VPT2 constants of a one-dimensional barrier

Second-order vibrational perturbation theory (VPT2) gives the levels of a well as a quadratic polynomial in n + ½. Semiclassical transition-state theory uses the same polynomial at a barrier top, with an imaginary frequency. Both follow from one operator identity that holds for either sign of the curvature. We derive the identity and read off the barrier constants x_FF and G₀.

1. Premises

(P1) There is one coordinate q with constant mass m, and [q̂, p̂] = iħ. Hats mark operators. The potential V(q) is smooth and stationary at q = 0, with V(0) = V₀ and nth derivative fₙ there. The curvature k = f₂ is not zero. For a well k = mω², for a barrier k = −mw², with ω and w real and positive.

(P2) The Taylor term with fₙ is counted as order λⁿ⁻², where λ is a bookkeeping parameter set to 1 at the end:

Ĥ = V₀ + Ĥ₀ + λV̂₃ + λ²V̂₄ + …,  (1)

H₀ = p²/(2m) + kq²/2,  V₃ = f₃q³/6,  V₄ = f₄q⁴/24.

All series are formal and are kept through λ². With q and p measured in units proportional to √ħ, the term with fₙ is proportional to (√ħ)ⁿ. Order λ² is therefore order ħ² in the energy.

(P3) Transmission through a barrier is decided near its top. A wave that has left this region does not return. The unitary transformation used below, which is the identity at λ = 0, is taken to carry incident, reflected and transmitted waves into waves of the same kind and the same flux.

2. Operator algebra with Weyl symbols

The Weyl symbol X(q, p) of a polynomial operator is the polynomial that yields this operator when each monomial is symmetrised over all orderings of q̂ and p̂. Real symbols belong to Hermitian operators. By Moyal's theorem the symbol of a product is

exp[(iħ/2)(∂_q ∂_p′ − ∂_p ∂_q′)] X(q, p) Y(q′, p′), taken at q′ = q, p′ = p.

The odd terms of the exponential give the commutator. For polynomials of degree at most four, the symbol of [X̂, Ŷ]/(iħ) is

{X, Y}_M = {X, Y} − (ħ²/24)(X_qqq Y_ppp − 3X_qqp Y_qpp + 3X_qpp Y_qqp − X_ppp Y_qqq).  (2)

Here the subscripts q and p denote derivatives, and {X, Y} = X_q Y_p − X_p Y_q is the Poisson bracket. The third derivatives of H₀ vanish, so

{X, H₀}_M = {X, H₀} = (p/m)X_q − kqX_p.  (3)

The even terms give the square of an operator. For Ĥ₀ the series ends with the term −(ħ²/4)(H₀)_qq(H₀)_pp:

symbol of Ĥ₀² = H₀² − ħ²k/(4m).  (4)

3. Removing the cubic term

Take Û = exp[Ŝ/(iħ)] with Hermitian Ŝ = λŜ₁ + λ²Ŝ₂. The transformed Hamiltonian is

Ĥ′ = ÛĤÛ† = Ĥ + [Ŝ, Ĥ]/(iħ) + ½[Ŝ, [Ŝ, Ĥ]]/(iħ)² + …

Insert (1) and collect powers of λ in the symbol:

H′ = V₀ + H₀ + λ(V₃ + {S₁, H₀}) + λ²(W + {S₂, H₀}),  (5)

W = V₄ + {S₁, V₃}_M + ½{S₁, {S₁, H₀}}_M.

Try S₁ = s₁q²p + s₂p³. By (3),

{S₁, H₀} = −ks₁q³ + (2s₁/m − 3ks₂)qp².

The term of order λ in (5) vanishes if ks₁ = f₃/6 and 3ks₂ = 2s₁/m, that is

s₁ = f₃/(6k),  s₂ = f₃/(9mk²).  (6)

Now {S₁, H₀} = −V₃, and W reduces to V₄ + ½{S₁, V₃}_M. Since V₃ does not contain p, two terms of (2) survive:

{S₁, V₃}_M = −(S₁)_p (V₃)_q + (ħ²/24)(S₁)_ppp (V₃)_qqq
= −(s₁q² + 3s₂p²)f₃q²/2 + ħ²s₂f₃/4.

With (6),

W = b₀ + b₁q⁴ + b₂q²p²,  (7)

b₀ = ħ²f₃²/(72mk²),  b₁ = f₄/24 − f₃²/(24k),  b₂ = −f₃²/(12mk²).

4. Reducing the quartic terms

Choose S₂ so that the quartic part of (5) becomes a multiple of H₀²:

b₁q⁴ + b₂q²p² + {S₂, H₀} = C H₀².  (8)

Try S₂ = s₃q³p + s₄qp³. The two polynomials needed are

{S₂, H₀} = −ks₃q⁴ + (3s₃/m − 3ks₄)q²p² + s₄p⁴/m,

H₀² = k²q⁴/4 + kq²p²/(2m) + p⁴/(4m²).

Compare coefficients in (8):

q⁴:  b₁ − ks₃ = Ck²/4,
q²p²:  b₂ + 3s₃/m − 3ks₄ = Ck/(2m),
p⁴:  s₄/m = C/(4m²).

The first and third equations give s₃ = b₁/k − Ck/4 and s₄ = C/(4m). The second then reads b₂ + 3b₁/(mk) = 2Ck/m. Hence

C = 3b₁/(2k²) + mb₂/(2k) = [f₄ − 5f₃²/(3k)]/(16k²).  (9)

At λ = 1 the symbol is H′ = V₀ + b₀ + H₀ + CH₀². By (4), the operator with symbol H₀² is Ĥ₀² + ħ²k/(4m). So, through second order,

Ĥ′ = V₀ + G₀ + Ĥ₀ + CĤ₀²,  (10)

with G₀ = b₀ + Cħ²k/(4m). The f₃² terms of G₀ combine as 1/72 − 5/192 = −7/576, which leaves

G₀ = (ħ²/(mk))[f₄/64 − 7f₃²/(576k)].  (11)

Equation (10) is the normal form. Each step divided by k, and none took its square root or used its sign. Equations (9)–(11) therefore hold for a well and for a barrier alike. An eigenfunction of Ĥ₀ with eigenvalue ε is an eigenfunction of (10) with energy

E = V₀ + G₀ + ε + Cε².  (12)

5. The well

For k = mω² the eigenvalues of Ĥ₀ are ε = ħω(n + ½), n = 0, 1, 2, … Equation (12) becomes

Eₙ = V₀ + G₀ + ħω(n + ½) + x_e(n + ½)².  (13)

The anharmonicity constant x_e = Cħ²k/m is an energy, and by convention it enters (13) with a plus sign. From (9) and (11),

x_e = (ħ²/(16m²ω²))[f₄ − 5f₃²/(3mω²)],

G₀ = (ħ²/(m²ω²))[f₄/64 − 7f₃²/(576mω²)].

6. The barrier

For k = −mw², Ĥ₀ describes a parabolic barrier, and ε takes all real values. Its transmission probability is given by Kemble's formula,

P = 1/(1 + exp(2θ)),  θ = −πε/(ħw).  (14)

The barrier parameter θ is positive for ε < 0. By (P3), the scattering state of Ĥ that corresponds to ε has the same P. Its energy follows from (12) with ε = −ħwθ/π:

E = V₀ + G₀ − ħw(θ/π) − x_FF(θ/π)².  (15)

The label F denotes the reaction mode, and x_FF = Cħ²k/m = −Cħ²w² is defined as x_e was. Putting k = −mw² in (9) and (11) gives the result:

x_FF = −(ħ²/(16m²w²))[f₄ + 5f₃²/(3mw²)],

G₀ = −(ħ²/(m²w²))[f₄/64 + 7f₃²/(576mw²)].  (16)

These are the well constants with ω² → −w². Likewise (15) is (13) with ω → iw and n + ½ → iθ/π. The constants rest on (P1) and (P2); their link to P also needs (P3).

Three consequences follow.

• At E = V₀ + G₀ we have θ = 0 and P = ½. Thus G₀ is the shift of the energy of half transmission from the top of the potential.
• A cubic term of either sign lowers both x_FF and G₀.
• If f₃ = 0, then G₀ = x_FF/4.

To obtain P(E), let Δ = V₀ − E be the depth below the top. Equation (15) is the quadratic x_FF(θ/π)² + ħw(θ/π) = Δ + G₀. The root that tends to the parabolic value πΔ/(ħw) as x_FF and G₀ tend to zero is

θ = 2π(Δ + G₀)/[ħw + √((ħw)² + 4x_FF(Δ + G₀))].  (17)

It is used where the radicand is positive. There dE/dθ equals −1/π times the square root, so θ falls and P rises with E.

7. Check on the sech² barrier

Take V = V₀ sech²(q/a) with V₀ > 0. Its expansion is V₀[1 − (q/a)² + (2/3)(q/a)⁴ − …], so

mw² = 2V₀/a²,  f₃ = 0,  f₄ = 16V₀/a⁴.

Write η = ħ²/(2ma²), so that (ħw)² = 4ηV₀. Then (16) gives

x_FF = −η = −(ħw)²/(4V₀),  G₀ = −η/4 = −ħ²/(8ma²).  (18)

Eckart's solution of the Schrödinger equation for this potential gives, for E > 0 and V₀ > η/4,

P = sinh²α/(sinh²α + cosh²β),  α = π√(E/η),  β = π√(V₀/η − 1/4).

Casting this in the form P = 1/(1 + exp(2θ)) requires exp θ = cosh β/sinh α, or

θ = β − α + ln[(1 + exp(−2β))/(1 − exp(−2α))].

As ħ → 0 at positive E, both α and β grow as 1/ħ. The logarithm vanishes faster than any power of ħ and contributes nothing to the series of (P2). Insert α = β − θ in E = ηα²/π²:

E = V₀ − η/4 − ħw√(1 − η/(4V₀)) (θ/π) + η(θ/π)².

Compare with (15). The constant term gives G₀ = −η/4 and the quadratic term gives x_FF = −η, as in (18). The linear coefficient differs from ħw by a series that starts with −ħwη/(8V₀). This is of order ħ³, beyond the order kept in (P2).

8. Illustration: threefold torsion of an ethane-type rotor

Model an ethane-type molecule, here the process gas disilane H₃Si–SiH₃, as two rigid coaxial tops. Each carries three hydrogen atoms of mass m_H at distance r from the axis and has moment of inertia 3m_H r². At zero total angular momentum about the axis, the twist angle φ moves with the reduced moment I = 3m_H r²/2, which takes the place of m. Write B = ħ²/(2I), and assume the potential

V = (V₀/2)(1 − cos 3φ).

In the sense of (P3), P refers to a single passage over one of the three barriers. About the top at φ = π/3, put q = φ − π/3. Then V = (V₀/2)(1 + cos 3q), and

k = −9V₀/2,  f₃ = 0,  f₄ = 81V₀/2.

With Iw² = −k, equation (16) gives

ħw = 3√(BV₀),  x_FF = −9B/8,  G₀ = −9B/32.  (19)

Both VPT2 constants are independent of the barrier height. The radicand in (17) is 9B[V₀ − (Δ + G₀)/2], which is positive for all E > 0.

The action integral gives a separate check of x_FF. For 0 < Δ < V₀, define θ_cl = (1/ħ)∫√(2I(V − E)) dq between the turning points. Here V − E = V₀[μ − sin²(3q/2)] with μ = Δ/V₀. Substitute sin(3q/2) = √μ sin u, with u running from −π/2 to π/2, and expand in μ:

θ_cl = (2Δ/(ħw)) ∫ cos²u/√(1 − μ sin²u) du = (πΔ/(ħw))(1 + μ/8 + …).  (20)

In the limit ħ → 0 at fixed Δ, G₀ drops out of ħθ in (17), while x_FF/(ħw)² = −1/(8V₀) stays fixed. The expansion of (17) is then (πΔ/(ħw))[1 − x_FFΔ/(ħw)² + …], which agrees with (20) through the term μ/8.

Take m_H = 1.008 amu and the assumed model parameters r = 1.4 Å and V₀ = 50 meV. The numbers that follow belong to this model:

I = 2.96 amu Å²,  B = 0.705 meV,  ħw = 17.8 meV,

x_FF = −0.793 meV,  G₀ = −0.198 meV.

At Δ = 20 meV the integral in (20) gives θ_cl = 3.737. Equation (17) without G₀ gives 3.723, which is closer to it than the parabolic value 3.527.

The table compares the parabolic barrier, θ = πΔ/(ħw), with the full equation (17). In both cases P = 1/(1 + exp(2θ)).

Δ (meV) | θ, parabola | θ, VPT2 | P, parabola | P, VPT2
−5 | −0.882 | −0.905 | 0.854 | 0.859
0 | 0 | −0.0350 | 1/2 | 0.517
5 | 0.882 | 0.857 | 0.146 | 0.153
20 | 3.53 | 3.68 | 8.63 × 10⁻⁴ | 6.30 × 10⁻⁴
30 | 5.29 | 5.72 | 2.54 × 10⁻⁵ | 1.08 × 10⁻⁵

The pattern follows from (15), which for f₃ = 0 reads

E = V₀ − ħw(θ/π) + x_FF[1/4 − (θ/π)²].

The correction vanishes at θ = ±π/2, so the two transmission curves cross at |Δ| = ħw/2 = 8.91 meV. Since x_FF < 0, a given θ between the crossings is reached at a lower energy than for the parabola, and P is raised. Outside them P is lowered. At the top of the model barrier P is 0.517 instead of ½, and 30 meV below the top it is 0.42 times the parabolic value.

The difference θ − πΔ/(ħw) between (17) and the parabolic barrier is plotted against Δ for the model rotor, with ħw = 17.8 meV, x_FF = −0.793 meV and G₀ = −0.198 meV. It is negative between the crossings at Δ = ±ħw/2, where P is raised, and positive outside them. Without G₀ the curve only touches zero at Δ = 0, so the gain in transmission near the top comes from G₀.

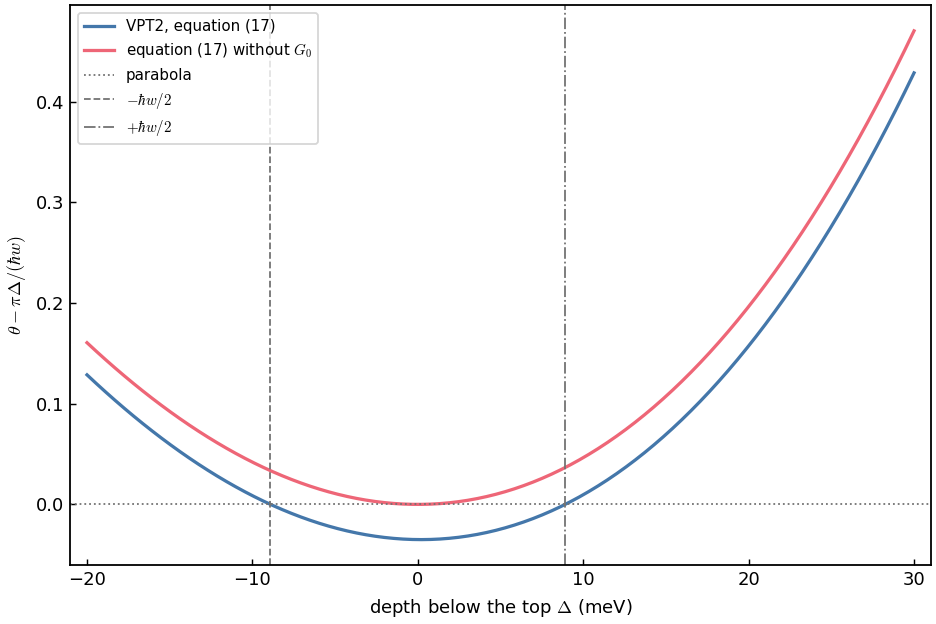

